Inferring mesh and mass from discrete subband energies

Problem

A model semiconductor film has thickness L = 5 nm, a constant potential and hard walls. A solver for the effective-mass equation divides L into N equal intervals, with N ≥ 3, and uses three-point differences with one confinement mass m. Its two lowest subband energies, measured from the band edge, are

E₁ = 78.5 meV, E₂ = 306.4 meV.

These values are made for the exercise and rounded to the nearest 0.1 meV, so each carries an error of at most δ = 0.05 meV. The thickness is taken as error-free at first. Find the mesh spacing a = L/N and the mass m, with their error bounds.

The lattice dispersion

At the interior nodes j = 1, …, N − 1 the discrete equation is

−(ħ²/2ma²)(ψⱼ₊₁ − 2ψⱼ + ψⱼ₋₁) = Eψⱼ, with ψ₀ = ψ_N = 0.

Insert ψⱼ = sin(kja). Since ψⱼ₊₁ + ψⱼ₋₁ = 2 cos(ka) ψⱼ,

E(k) = (ħ²/ma²)(1 − cos ka) = (2ħ²/ma²) sin²(ka/2).

The walls select k = nπ/L with n = 1, …, N − 1. The band has its maximum 2ħ²/(ma²) at ka = π. Relative to the continuum energy E_c = ħ²k²/(2m),

E/E_c = [sin(ka/2)/(ka/2)]² = 1 − (ka)²/12 + O((ka)⁴).

The discrete energy is therefore too low. A mass defined by m_E = ħ²k²/(2E) is too high, with leading relative error +(ka)²/12. The curvature mass is a different quantity: ħ²/(d²E/dk²) = m/cos ka, with leading relative error +(ka)²/2.

The data show this bias. The continuum formula m_E = n²π²ħ²/(2L²Eₙ) gives 0.1916 m₀ from E₁ and 0.1964 m₀ from E₂, where m₀ is the free-electron mass. Rounding cannot reconcile the two values: their intervals do not overlap.

Inversion

Let θ = πa/(2L) = π/(2N). Then Eₙ is proportional to sin²(nθ), and the mass cancels from the ratio:

r = E₂/E₁ = sin²(2θ)/sin²θ = 4 cos²θ.

Hence θ = arccos(√r/2). The data give r = 3.9032, θ = 0.1562 and N = π/(2θ) = 10.06, not yet required to be an integer. Substituting a = 2Lθ/π into the expression for E₁ gives

m = [π²ħ²/(2L²E₁)] (sin θ/θ)² = 0.19005 m₀.

How the errors carry through

Differentiating ln r = ln 4 + 2 ln cos θ gives

dθ/θ = −(d ln E₂ − d ln E₁)/(2θ tan θ).

Because N = π/(2θ), the relative error of N has the same size and the opposite sign. For small θ the amplification factor 1/(2θ tan θ) tends to 1/(2θ²) = 2N²/π². A finer mesh is thus harder to identify from this ratio.

For the mass, d ln m = −d ln E₁ + 2(cot θ − 1/θ)dθ. Inserting dθ gives

d ln m = −(1 + g) d ln E₁ + g d ln E₂, g = cot θ (1/θ − cot θ).

Here g > 0, because tan θ > θ, and g → 1/3 as θ → 0. The coefficients tend to −4/3 and 1/3, so the mass stays well conditioned while the mesh does not.

With both rounding errors at their worst signs, the first-order bounds are

|δN| ≤ N(δ/E₁ + δ/E₂)/(2θ tan θ) = 0.16,
|δm| ≤ m[(1 + g)δ/E₁ + gδ/E₂] = 1.7 × 10⁻⁴ m₀.

Using the integer

The ratio r rises with N. Its extreme values, (E₂ ± δ)/(E₁ ∓ δ), therefore bound N without linearisation:

9.896 ≤ N ≤ 10.22.

The one integer in this interval is N = 10, so a = 0.500 nm. With N fixed, each level gives the mass separately:

m = 2ħ²N² sin²(nπ/2N)/(L²Eₙ), |δm|/m = δ/Eₙ to first order.

The results are

from E₁: m = (0.19004 ± 0.00012) m₀,
from E₂: m = (0.18998 ± 0.00003) m₀.

The second interval lies inside the first, so E₂ sets the final bound.

The mass inferred from E₁ varies less with N than the mass inferred from E₂, and the two curves cross close to N = 10, the marked integer. Both follow from the formula above, with N treated as continuous, L = 5 nm, and the energies fixed at E₁ = 78.5 meV and E₂ = 306.4 meV.

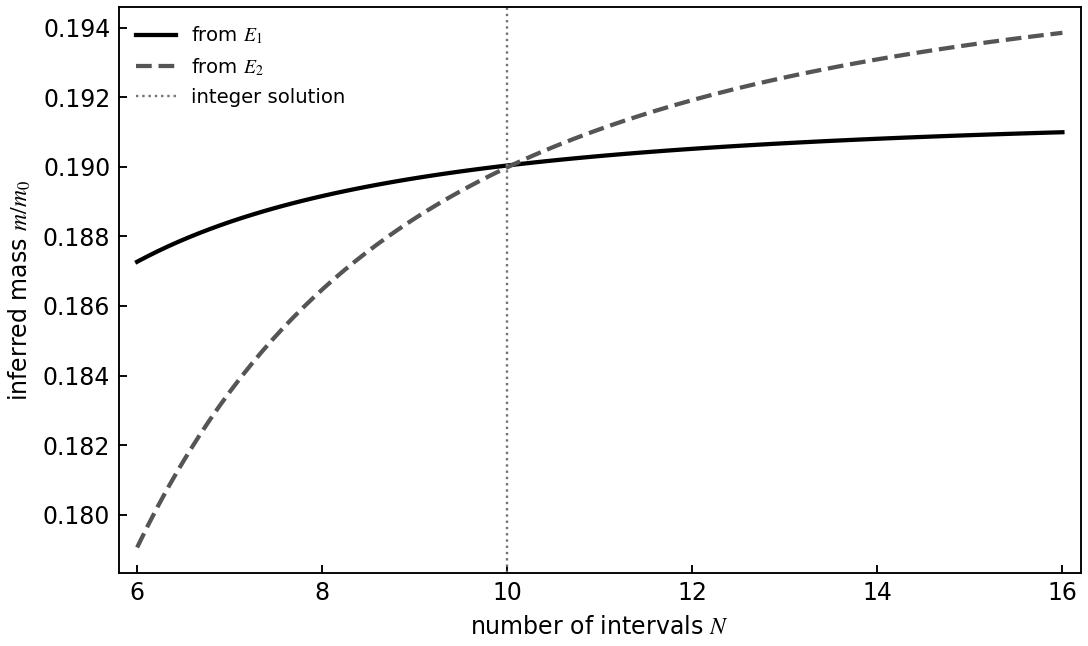

If L has a small error δL, N is unchanged because r does not contain L. The spacing changes by δa/a = δL/L and the mass by δm/m = −2δL/L.

Answer

The solver used N = 10 intervals, a = 0.500 nm and m = (0.18998 ± 0.00003) m₀. Its lattice band ends at 2ħ²/(ma²) = 3.209 eV. Diagonalising the three-point matrix with these parameters reproduces both energies within the rounding error.